# Initial slope of the Stribeck curve in mixed lubrication

## Problem

A wafer with a tungsten film slides over a worn, glazed polishing pad. Slurry and pad asperities share the load. Find how the friction coefficient starts to change when sliding sets in, and decide when it falls with speed.

**Conventions.** All pressures and tractions are averages over the nominal wafer area. Fluid pressure is measured relative to ambient pressure. The symbols are:

- $h$: mean gap between wafer and pad
- $U\ge 0$: sliding speed
- $\mu$: slurry viscosity
- $P$: applied pressure
- $f$: friction coefficient, the tangential traction divided by $P$
- $N=\mu U/P$: Hersey number. Since $P$ is a pressure, $N$ has the dimension of a length.

**Premises.**

1. The motion is steady, and the slurry is Newtonian with constant $\mu$.
2. The fluid carries the pressure
$$p_f=\frac{c\,\mu U L}{h^2},$$
with a constant number $c>0$ and a fixed length $L>0$ along the sliding direction.
3. The asperities carry the pressure
$$p_a=P_0\,e^{-h/s},$$
with constants $P_0>P$ and $s>0$.
4. The load is held fixed, so $P=p_f+p_a$ at every speed.
5. The tangential traction is the sum of boundary friction at the asperities and plane shear of the slurry:
$$\tau=f_b\,p_a+\frac{\mu U}{h},$$
with a constant boundary friction coefficient $f_b>0$. No other tangential traction is included.

**Tasks.**

(a) Find the gap at rest and show that the gap is a smooth function of $N$.
(b) Express $f$ through $N$ and $h$.
(c) Expand $f$ to first order in $N$, and find the next term.
(d) Establish the condition under which friction falls with speed.
(e) Evaluate the result for a model of tungsten polishing on a glazed pad.

## Solution

### (a) The gap

Divide the load balance of premise 4 by $P$ and insert $\mu U/P=N$:

$$1=\frac{cLN}{h^2}+\frac{P_0}{P}\,e^{-h/s}. \tag{1}$$

At $N=0$ the fluid term vanishes and $e^{-h/s}=P/P_0$. The gap at rest is therefore

$$h_c=s\ln\frac{P_0}{P}. \tag{2}$$

It is positive because $P_0>P$. Equation (2) also gives $P_0/P=e^{h_c/s}$, which turns (1) into

$$1=\frac{cLN}{h^2}+e^{-(h-h_c)/s}. \tag{3}$$

*One gap for each speed.* For $N>0$ the right side of (3) decreases strictly with $h$. It tends to infinity as $h\to0$ and to zero as $h\to\infty$, so it equals 1 at one gap. At $h=h_c$ it is $1+cLN/h_c^2$, which exceeds 1. The solution therefore lies at $h>h_c$: sliding lifts the wafer.

*Smoothness.* Measure the lift in units of $s$ by $x=(h-h_c)/s\ge0$. Solving (3) for $N$ gives

$$N(x)=\frac{(h_c+sx)^2\,(1-e^{-x})}{cL}. \tag{4}$$

Its derivative is

$$\frac{dN}{dx}=\frac{2s(h_c+sx)(1-e^{-x})+(h_c+sx)^2e^{-x}}{cL}.$$

The first term in the numerator is non-negative for $x\ge0$ and the second is positive. Hence $dN/dx>0$, and by the inverse function theorem $x$ is a smooth function of $N$. At $x=0$ the derivative is $h_c^2/(cL)$, so

$$\left.\frac{dx}{dN}\right|_{0}=\frac{cL}{h_c^2}.$$

With $h=h_c+sx$, the gap at small $N$ is

$$h=h_c+\frac{s\,cL}{h_c^2}\,N+O(N^2). \tag{5}$$

### (b) The friction coefficient at a given gap

Divide the traction of premise 5 by $P$:

$$f=f_b\,\frac{p_a}{P}+\frac{N}{h}.$$

The load balance fixes the asperity share without any further use of the exponential law:

$$\frac{p_a}{P}=1-\frac{p_f}{P}=1-\frac{cLN}{h^2}.$$

Substitution gives

$$f=f_b-N\left(\frac{f_b\,cL}{h^2}-\frac1h\right). \tag{6}$$

No expansion has been made, so (6) holds at every $N\ge0$ if $h$ is the gap that solves (3). The first term in the bracket is the boundary friction removed when the fluid takes over load. The second is the viscous friction added by shearing the slurry.

### (c) Expansion at small Hersey number

Write the bracket in (6) as

$$g(h)=\frac{f_b\,cL}{h^2}-\frac1h .$$

This function is smooth near $h_c>0$. By (5), $h-h_c=O(N)$, so $g(h)=g(h_c)+O(N)$. The bracket in (6) is already multiplied by $N$, and the change of gap therefore enters $f$ at order $N^2$. To first order the gap may be replaced by its value at rest:

$$\boxed{\,f=f_b-N\left(\frac{f_b\,cL}{h_c^2}-\frac1{h_c}\right)+O(N^2),\qquad h_c=s\ln\frac{P_0}{P}\,} \tag{7}$$

The initial slope at fixed $P$ is

$$\left.\frac{df}{dN}\right|_0=\frac{h_c-f_b\,cL}{h_c^2}. \tag{8}$$

At fixed $\mu$ and $P$ the slope with respect to speed follows from $dN/dU=\mu/P$:

$$\left.\frac{df}{dU}\right|_0=\frac{\mu}{P}\,\frac{h_c-f_b\,cL}{h_c^2}.$$

*The next term.* The derivative of $g$ at the gap at rest is

$$g'(h_c)=-\frac{2f_b\,cL}{h_c^3}+\frac1{h_c^2}=-\frac{2f_b\,cL-h_c}{h_c^3}.$$

The term of order $N^2$ in $f=f_b-N\,g(h)$ is $-N\,g'(h_c)\,(h-h_c)$, with $h-h_c$ taken from the linear term of (5). Its coefficient is

$$f_2=\frac{2f_b\,cL-h_c}{h_c^3}\cdot\frac{s\,cL}{h_c^2}=\frac{s\,cL\,(2f_b\,cL-h_c)}{h_c^5}. \tag{9}$$

If the initial slope is negative, then $f_b\,cL>h_c$ and $f_2>0$. The curve then starts above its tangent: the lift of the wafer weakens the initial fall.

### (d) When friction falls with speed

*At the start.* Since $h_c^2>0$, the sign of (8) is the sign of $h_c-f_b\,cL$. The initial slope is negative if and only if

$$f_b\,cL>h_c. \tag{10}$$

*Along the whole curve.* A non-negative initial slope does not by itself exclude a fall at higher speed. That question is settled by writing $f$ as a function of the lift. From (3), the asperity share is $e^{-x}$, and from (4), $N/h=(h_c+sx)(1-e^{-x})/(cL)$. Thus

$$f(x)=f_b\,e^{-x}+\frac{(h_c+sx)(1-e^{-x})}{cL}. \tag{11}$$

Differentiate with the product rule:

$$\frac{df}{dx}=-f_b\,e^{-x}+\frac{s(1-e^{-x})+(h_c+sx)e^{-x}}{cL}.$$

Taking out the factor $e^{-x}/(cL)$ gives

$$\frac{df}{dx}=\frac{e^{-x}}{cL}\Big[h_c-f_b\,cL+sx+s\,(e^{x}-1)\Big]. \tag{12}$$

The factor before the bracket is positive. The bracket starts at $h_c-f_b\,cL$ for $x=0$, increases strictly with $x$, and grows without bound. Because $N$ increases strictly with $x$, the sign of $df/dN$ is the sign of this bracket. Two cases follow.

- **If $f_b\,cL\le h_c$,** the bracket is positive for every $x>0$. Friction rises throughout the range $N>0$. This includes the case of equality, in which the initial slope is zero.
- **If $f_b\,cL>h_c$,** the bracket starts negative and changes sign once. Friction first falls, passes through one minimum, and then rises.

Condition (10) is therefore necessary and sufficient for the Stribeck curve of this model to have a falling part. The minimum lies at the lift $x_m$ that solves

$$e^{x_m}+x_m=1+\frac{f_b\,cL-h_c}{s}, \tag{13}$$

and the corresponding Hersey number is $N_m=N(x_m)$ from (4).

*Reading in terms of the pad.* Inserting (2) into (10) gives an upper bound on the decay length:

$$s<s^*=\frac{f_b\,cL}{\ln(P_0/P)}. \tag{14}$$

At fixed $f_b$, $c$, $L$ and $P_0/P$, a surface with a short decay length has a small gap at rest. There the load transfer, which scales as $1/h_c^2$, outweighs the viscous shear, which scales as $1/h_c$.

### (e) Numerical illustration: tungsten on a glazed pad

The applied pressure is 20 kPa and the sliding speed is 0.5 m/s. The remaining data are assumed parameters of a model system. The glazed state is represented by the short decay length.

| Assumed parameter | Value |
|---|---|
| slurry viscosity $\mu$ | 0.002 Pa s |
| boundary friction coefficient $f_b$, tungsten film against pad | 0.4 |
| asperity pressure scale $P_0$ | 2 MPa |
| decay length $s$ | 1 µm |
| fluid load factor $c$ | 0.02 |
| length $L$ | 2 mm |

**Gap at rest.** Equation (2) gives $h_c=$ 4.61 µm.

**Condition.** The product $f_b\,cL$ is 16 µm. It exceeds $h_c$, so (10) is met and friction initially falls with speed. Equivalently, the decay length lies below the bound $s^*=$ 3.47 µm from (14).

**Initial slope.** The two contributions to the bracket in (7) are:

- load transfer, $f_b\,cL/h_c^2=$ 0.754 µm⁻¹
- viscous shear, $1/h_c=$ 0.217 µm⁻¹

Their difference, with the sign of (8), is the slope $df/dN|_0=$ −0.537 µm⁻¹. With respect to speed it is $df/dU|_0=$ −0.0537 s/m.

**Friction at the stated speed.** The Hersey number is $N=\mu U/P=$ 0.0500 µm. The linear law (7) gives

$f\approx$ 0.3731.

**Check against the full balance.** Solving (1) numerically at this speed gives the gap $h=$ 4.700 µm. The fluid then carries the fraction 0.0905 of the load, and (6) gives $f=$ 0.3744. This lies above the linear value, in the direction set by the positive coefficient $f_2$. Adding $f_2N^2$ to the linear law gives 0.3745.

**Position on the curve.** Equation (13) gives $x_m=$ 2.31, and (4) then gives $N_m=$ 1.08 µm. The operating value of $N$ is smaller, so the model pad works on the falling branch of its Stribeck curve.

How does the decay length $s$ decide whether friction falls when sliding sets in? The plot shows $f$ from the full load balance against $N$ for three values of $s$, with $f_b=$ 0.4, $cL=$ 40 µm and $P_0/P=$ 100 held fixed. For $s=$ 1 µm and 2 µm, both below $s^*$, friction falls to a minimum and then rises, whereas for $s=$ 5 µm, above $s^*$, it rises from the start.

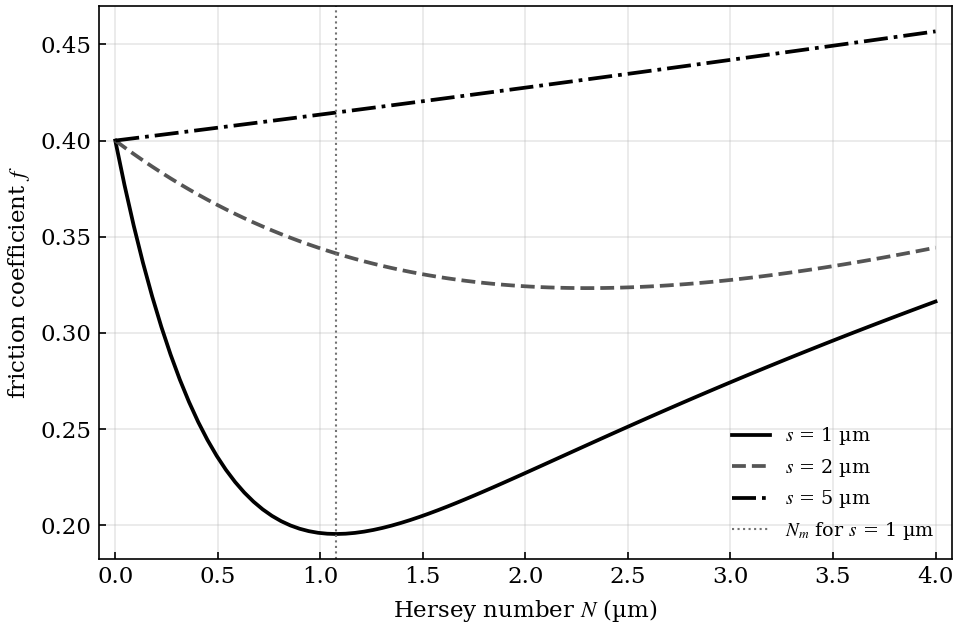

**Answer.** The friction coefficient starts at $f_b=$ 0.4 and decreases at the initial rate of 0.537 per micrometre of Hersey number. These values belong to the model with the assumed parameters above.